# Appendix: Bipolaronic metal–insulator transition of the half-filled Holstein–Hubbard model

## Model, conventions and result

The model system is a two-dimensional channel with one orbital per site of a square lattice and one oscillator on each site. Its Hamiltonian is

$$H=-t\sum_{\langle ij\rangle\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+\text{h.c.}\right)+U\sum_i\left(n_{i\uparrow}-\tfrac12\right)\left(n_{i\downarrow}-\tfrac12\right)+\sum_i\left[\frac{p_i^2}{2M}+\frac{M\omega^2x_i^2}{2}-\alpha x_iq_i\right], \tag{A1}$$

with $t>0$, $q_i=n_i-1$ and $n_i=n_{i\uparrow}+n_{i\downarrow}$. The chemical potential is included, and in this form it corresponds to half filling. The polaron energy is $E_p=\alpha^2/(2M\omega^2)$. The antiadiabatic limit means $\omega\to\infty$ at fixed $E_p$, $t$ and $U$. The sign $s_i$ is $+1$ on one sublattice and $-1$ on the other, so $s_i=-s_j$ for neighbours.

Let $e_0<0$ be the hopping energy per site, both spins included, of the half-filled Fermi sea. "Normal state" means a state without charge, pairing or magnetic order. $Z$ is the jump of the momentum distribution at the Fermi surface. The result to be derived is

$$U_{\rm eff}=U-2E_p,\qquad Z=1-\left(\frac{U_{\rm eff}}{U_c}\right)^2\ \text{ for } |U_{\rm eff}|\le U_c,\qquad U_c=8|e_0|, \tag{A2}$$

and $Z=0$ beyond $U_c$. In addition, uniform $s$-wave pairing and staggered charge order are degenerate.

On the square lattice $|e_0|=16t/\pi^2$, hence $U_c=128t/\pi^2$, which is 13.0 $t$. For $U=0$ the attraction is $2E_p$, and the transition lies at

$$E_p^{c}=\frac{64\,t}{\pi^2},\qquad Z=1-\left(\frac{E_p}{E_p^{c}}\right)^2 . \tag{A3}$$

With an assumed hopping $t$ of 0.1 eV, the critical polaron energy is 0.648 eV. The table uses three assumed values of $E_p$ at $U=0$; $p_2$ is the probability that a site is doubly occupied.

| $E_p$ (eV) | $2E_p/U_c$ | $Z$ | $p_2$ |
|---|---|---|---|
| 0.2 | 0.308 | 0.905 | 0.327 |
| 0.4 | 0.617 | 0.619 | 0.404 |
| 0.6 | 0.925 | 0.144 | 0.481 |

## Route A: displaced oscillators, Shiba mapping and Gutzwiller state

**Step 1: removing the phonons.** Take $\delta=\alpha/(M\omega^2)$ and the unitary operator $T=\exp(-i\delta\sum_ip_iq_i/\hbar)$. It gives $T^\dagger x_iT=x_i+\delta q_i$. The linear coupling then cancels, since

$$\frac{M\omega^2x^2}{2}-\alpha xq=\frac{M\omega^2}{2}(x-\delta q)^2-E_pq^2 . \tag{A4}$$

The hopping becomes

$$T^\dagger c^\dagger_{i\sigma}c_{j\sigma}T=e^{i\delta(p_i-p_j)/\hbar}\,c^\dagger_{i\sigma}c_{j\sigma}. \tag{A5}$$

In the oscillator ground state each of the two sites contributes the overlap of two Gaussians shifted by $\delta$. In units of $\sqrt{\hbar/(M\omega)}$ the squared shift is $2E_p/(\hbar\omega)$, so the overlap per site is $e^{-E_p/(2\hbar\omega)}$. The hopping amplitude without phonon emission is therefore

$$t\,e^{-E_p/(\hbar\omega)}\longrightarrow t . \tag{A6}$$

The weight of states with phonons after a hop is $1-e^{-2E_p/(\hbar\omega)}$. It tends to zero, while the energy of these states above the ground state is at least $\hbar\omega$. Virtual emission thus drops out in the limit.

On each site

$$q^2=\tfrac12+2\left(n_\uparrow-\tfrac12\right)\left(n_\downarrow-\tfrac12\right), \tag{A7}$$

so $-E_pq^2$ adds $-2E_p$ to the coefficient $U$. Apart from constants the limit is

$$H_{\rm eff}=-t\sum_{\langle ij\rangle\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+\text{h.c.}\right)+U_{\rm eff}\sum_i\left(n_{i\uparrow}-\tfrac12\right)\left(n_{i\downarrow}-\tfrac12\right). \tag{A8}$$

**Step 2: the Shiba mapping.** Let $V=-U_{\rm eff}=2E_p-U>0$. Transform one spin species:

$$c_{i\uparrow}\to c_{i\uparrow},\qquad c_{i\downarrow}\to s_ic^\dagger_{i\downarrow}. \tag{A9}$$

For neighbours $s_is_j=-1$, and

$$c^\dagger_{i\downarrow}c_{j\downarrow}\to s_is_j\,c_{i\downarrow}c^\dagger_{j\downarrow}=c^\dagger_{j\downarrow}c_{i\downarrow}. \tag{A10}$$

The sum over both hopping directions is unchanged. Since $n_{i\downarrow}\to1-n_{i\downarrow}$, the interaction changes sign. The attractive model becomes a repulsive Hubbard model with strength $V$, and $q_i$ becomes $n_{i\uparrow}-n_{i\downarrow}$. A half-filled, unmagnetised state therefore maps to a half-filled, unmagnetised state.

**Step 3: the Gutzwiller energy.** In the repulsive model take $|\Psi\rangle=\prod_iP_i|{\rm FS}\rangle$, where $|{\rm FS}\rangle$ is the Fermi sea. The factor $P_i$ equals $\lambda_d$ on an empty or doubly occupied site and $\lambda_1$ on a singly occupied one. In the Fermi sea the four local configurations have probability $\tfrac14$ each. With $d$ the double occupancy of the repulsive model, set

$$\lambda_d^2=4d,\qquad \lambda_1^2=2-4d . \tag{A11}$$

Then the Fermi-sea average of $P_i^2$ is 1. A single-electron operator connects a state of weight $\lambda_d$ with one of weight $\lambda_1$, so

$$P_ic_{i\sigma}P_i=\lambda_d\lambda_1c_{i\sigma}. \tag{A12}$$

The Gutzwiller approximation replaces $P_l^2$ by 1 on every site $l$ on which the measured operator does not act. It yields, for $i\ne j$,

$$\langle c^\dagger_{i\sigma}c_{j\sigma}\rangle=Z\,\langle c^\dagger_{i\sigma}c_{j\sigma}\rangle_{\rm FS},\qquad Z=\lambda_d^2\lambda_1^2=8d(1-2d). \tag{A13}$$

The diagonal average stays at $\tfrac12$. Fourier transformation gives $n_{\mathbf k}=\tfrac12(1-Z)+Zn^{\rm FS}_{\mathbf k}$, which identifies $Z$ as the jump. The mapping leaves the spin-up operators unchanged, so the attractive model has the same jump for spin up, and by spin symmetry for spin down.

The energy per site is

$$E(d)=-8d(1-2d)|e_0|+V\left(d-\tfrac14\right). \tag{A14}$$

Its second derivative $32|e_0|$ is positive. Setting the first derivative to zero gives

$$d=\frac14\left(1-\frac{V}{8|e_0|}\right). \tag{A15}$$

With $r=V/(8|e_0|)$, insertion into (A13) gives $Z=(1-r)(1+r)=1-r^2$, which is (A2). For $r\ge1$ the minimum on the allowed interval is at $d=0$, where $Z=0$.

Undoing the mapping turns $d$ into the probability of a site holding a single spin-up electron. In the attractive model this leaves

$$p_2=\tfrac12-d=\tfrac14(1+r). \tag{A16}$$

At $r=1$ half of the sites carry a pair and half are empty. The hopping energy $-Z|e_0|$ vanishes there. For nearest-neighbour hopping the optical sum rule makes the integrated conductivity proportional to minus the hopping energy. The conductivity spectrum is non-negative, so its Drude weight vanishes too, and the state is a bipolaronic insulator.

With growing $E_p$ the jump $Z$ falls ever more steeply to zero, whereas the double occupancy $p_2$ rises linearly from 1/4 to 1/2. Both are plotted for the normal state at $U=0$ and $t$ = 0.1 eV. They reach their limiting values together at $E_p^c$ = 0.648 eV and stay constant beyond it.

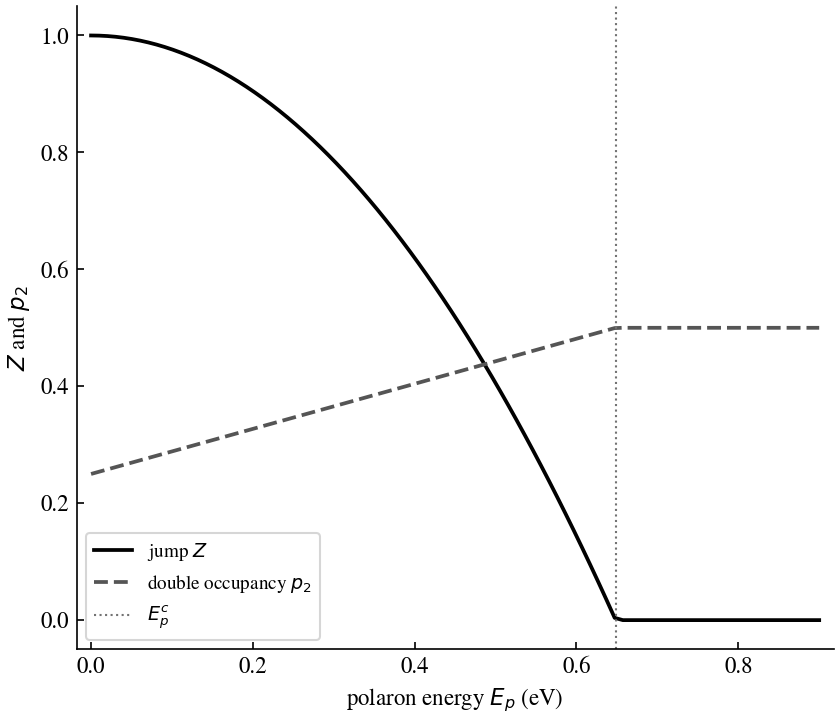

**Step 4: the band energy.** In the quadrant $0<k_x,k_y<\pi$ (lattice constant 1) the occupied states satisfy $k_y<\pi-k_x$. The other quadrants contribute equally, and

$$e_0=-\frac{4t}{\pi^2}\int_0^\pi dk_x\int_0^{\pi-k_x}dk_y\,(\cos k_x+\cos k_y)=-\frac{16t}{\pi^2}. \tag{A17}$$

The half-bandwidth is $D=4t$, so $U_c/D=32/\pi^2$, or 3.24. For a semicircular density of states of half-width $D$,

$$e_0=2\int_{-D}^{0}\varepsilon\,\frac{2\sqrt{D^2-\varepsilon^2}}{\pi D^2}\,d\varepsilon=-\frac{4D}{3\pi},\qquad U_c=\frac{32D}{3\pi}, \tag{A18}$$

that is, $U_c/D$ equals 3.40.

**Step 5: the degeneracy.** The repulsive model is invariant under spin rotations. A rotation by $\pi/2$ takes a staggered moment along $z$ into one along $x$ at equal energy. Under (A9) the two staggered moments correspond to

$$\sum_is_i(n_{i\uparrow}-n_{i\downarrow})\leftrightarrow\sum_is_i(n_i-1),\qquad \sum_is_ic^\dagger_{i\uparrow}c_{i\downarrow}\leftrightarrow\sum_ic^\dagger_{i\uparrow}c^\dagger_{i\downarrow}. \tag{A19}$$

The first is staggered charge order and the second is uniform pairing. For every charge-ordered state there is thus a paired state of equal energy.

## Route B: Gaussian integration and slave spins without the mapping

**Step 1: removing the phonons.** Set $\hbar=1$ in this step and let $\beta$ be the inverse temperature. The trace over the oscillator on one site, with the charge $q(\tau)$ as source, multiplies the electronic weight by the time-ordered factor

$$\exp\left[\frac{\alpha^2}{2}\int_0^\beta\!\!\int_0^\beta d\tau\,d\tau'\,q(\tau)G(\tau-\tau')q(\tau')\right],\qquad G(\tau)=\frac{\cosh[\omega(\beta/2-|\tau|)]}{2M\omega\sinh(\omega\beta/2)} . \tag{A20}$$

The kernel is positive and its integral over one period is

$$\int_0^\beta G(\tau)\,d\tau=\frac1{M\omega^2}. \tag{A21}$$

Its width in imaginary time is $1/\omega$. At fixed $E_p$ the limit is therefore $\alpha^2G(\tau)\to2E_p\,\delta(\tau)$, with $\delta(\tau)$ the periodic delta function. Charges on one site commute at equal times, so the time-ordered product has a unique limit. The factor becomes $\exp(E_p\int q^2d\tau)$, which is the weight of an interaction $-E_pq^2$. With $q^2=1$ on empty and doubly occupied sites and $q^2=0$ on singly occupied ones, this lowers the former by $E_p$. The repulsion $U$ separates the same two classes by $U/2$. The net separation is $U/2-E_p=U_{\rm eff}/2$, so $U_{\rm eff}=U-2E_p$.

**Step 2: slave spins.** Represent each electron by a fermion and an Ising variable,

$$c_{i\sigma}=\tau^x_if_{i\sigma},\qquad \tau^z_i=4\left(n^f_{i\uparrow}-\tfrac12\right)\left(n^f_{i\downarrow}-\tfrac12\right). \tag{A22}$$

The second relation is the constraint that selects physical states. It assigns $\tau^z=+1$ to empty and doubly occupied sites and $\tau^z=-1$ to singly occupied ones. On physical states

$$H_{\rm eff}=-t\sum_{\langle ij\rangle\sigma}\tau^x_i\tau^x_j\left(f^\dagger_{i\sigma}f_{j\sigma}+\text{h.c.}\right)+\frac{U_{\rm eff}}4\sum_i\tau^z_i . \tag{A23}$$

Now drop the constraint and take a product of a Fermi sea for $f$ and one identical spin state per site. Let $\langle\tau^z\rangle=\zeta$ and $\langle\tau^x\rangle^2=1-\zeta^2$. For $i\ne j$ the electron correlation is the Fermi-sea value times $\langle\tau^x\rangle^2$, while for $i=j$ one has $(\tau^x)^2=1$. The jump of the momentum distribution is hence $Z=1-\zeta^2$.

The energy per site is

$$E(\zeta)=-|e_0|(1-\zeta^2)+\frac{U_{\rm eff}}4\zeta . \tag{A24}$$

It is convex, with the minimum at

$$\zeta=-\frac{U_{\rm eff}}{8|e_0|},\qquad Z=1-\left(\frac{U_{\rm eff}}{8|e_0|}\right)^2, \tag{A25}$$

as long as $|U_{\rm eff}|\le8|e_0|$. Beyond that bound $\zeta=\pm1$ and $Z=0$. The hopping energy vanishes, and the sum rule stated in route A again gives zero Drude weight. For attraction $\zeta>0$. The probability of the empty and doubly occupied states together is $(1+\zeta)/2$; at half filling they share it equally, so $p_2=(1+\zeta)/4$.

**Step 3: the band energy.** The spectrum is symmetric about zero, so $|e_0|$ is the mean of $|\varepsilon_{\mathbf k}|$ over the Brillouin zone. The product form

$$\varepsilon_{\mathbf k}=-4t\cos a\cos b,\qquad a=\tfrac12(k_x+k_y),\quad b=\tfrac12(k_x-k_y), \tag{A26}$$

separates the average. Modulo $\pi$, the angles $a$ and $b$ are independent and uniformly distributed, and the mean of $|\cos a|$ is $2/\pi$. Hence $|e_0|=4t(2/\pi)^2=16t/\pi^2$. For the semicircular band the substitution $\varepsilon=D\sin\theta$ gives

$$|e_0|=\frac{4D}\pi\int_0^{\pi/2}\sin\theta\cos^2\theta\,d\theta=\frac{4D}{3\pi}. \tag{A27}$$

**Step 4: the degeneracy.** Define the operators

$$\eta^+=\sum_is_ic^\dagger_{i\uparrow}c^\dagger_{i\downarrow},\qquad \eta^-=(\eta^+)^\dagger . \tag{A28}$$

Creating a local pair leaves $q_i^2$ at 1, so $\eta^+$ commutes with the interaction. For one bond, with $K_{ij}=\sum_\sigma(c^\dagger_{i\sigma}c_{j\sigma}+\text{h.c.})$,

$$[K_{ij},c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}]=c^\dagger_{j\uparrow}c^\dagger_{i\downarrow}+c^\dagger_{i\uparrow}c^\dagger_{j\downarrow}=[K_{ij},c^\dagger_{j\uparrow}c^\dagger_{j\downarrow}]. \tag{A29}$$

The signs $s_i=-s_j$ cancel the two terms, so $[H_{\rm eff},\eta^\pm]=0$. Let $J_y=(\eta^+-\eta^-)/(2i)$ and define the order operators

$$N_z=\tfrac12\sum_is_i(n_i-1),\qquad N_x=\tfrac12\sum_i\left(c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}+\text{h.c.}\right). \tag{A30}$$

The commutators $[J_y,N_z]=iN_x$ and $[J_y,N_x]=-iN_z$ show that $J_y$ rotates charge order into pairing. Since $J_y$ commutes with $H_{\rm eff}$, the rotated state has the same energy.

## What each route assumes

**Both routes** assume half filling, a bipartite lattice with nearest-neighbour hopping, and $\omega\to\infty$ at fixed $E_p$. For $Z$ they also assume a normal state. The degeneracy rests on the symmetry of $H_{\rm eff}$ and needs neither the Gutzwiller nor the slave-spin approximation.

**Route A** assumes a Gutzwiller trial state with one local parameter. It further assumes that correlation factors on sites not acted on may be replaced by their mean. Because of this replacement, the minimum of (A14) is not established as an upper bound to the ground-state energy on the square lattice.

**Route B** assumes that fermions and slave spins factorise, that the spins factorise from site to site, and that the constraint may be dropped. In the product state the left side of the constraint in (A22) averages to $\zeta$ and the right side to zero, so for $U_{\rm eff}\ne0$ the constraint is not met even on average.

With $r=|U_{\rm eff}|/U_c\le1$, both energy functions have the minimum $-|e_0|(1+r^2)$. The two sets of approximations therefore give the same energy, the same $Z$ and the same $U_c$.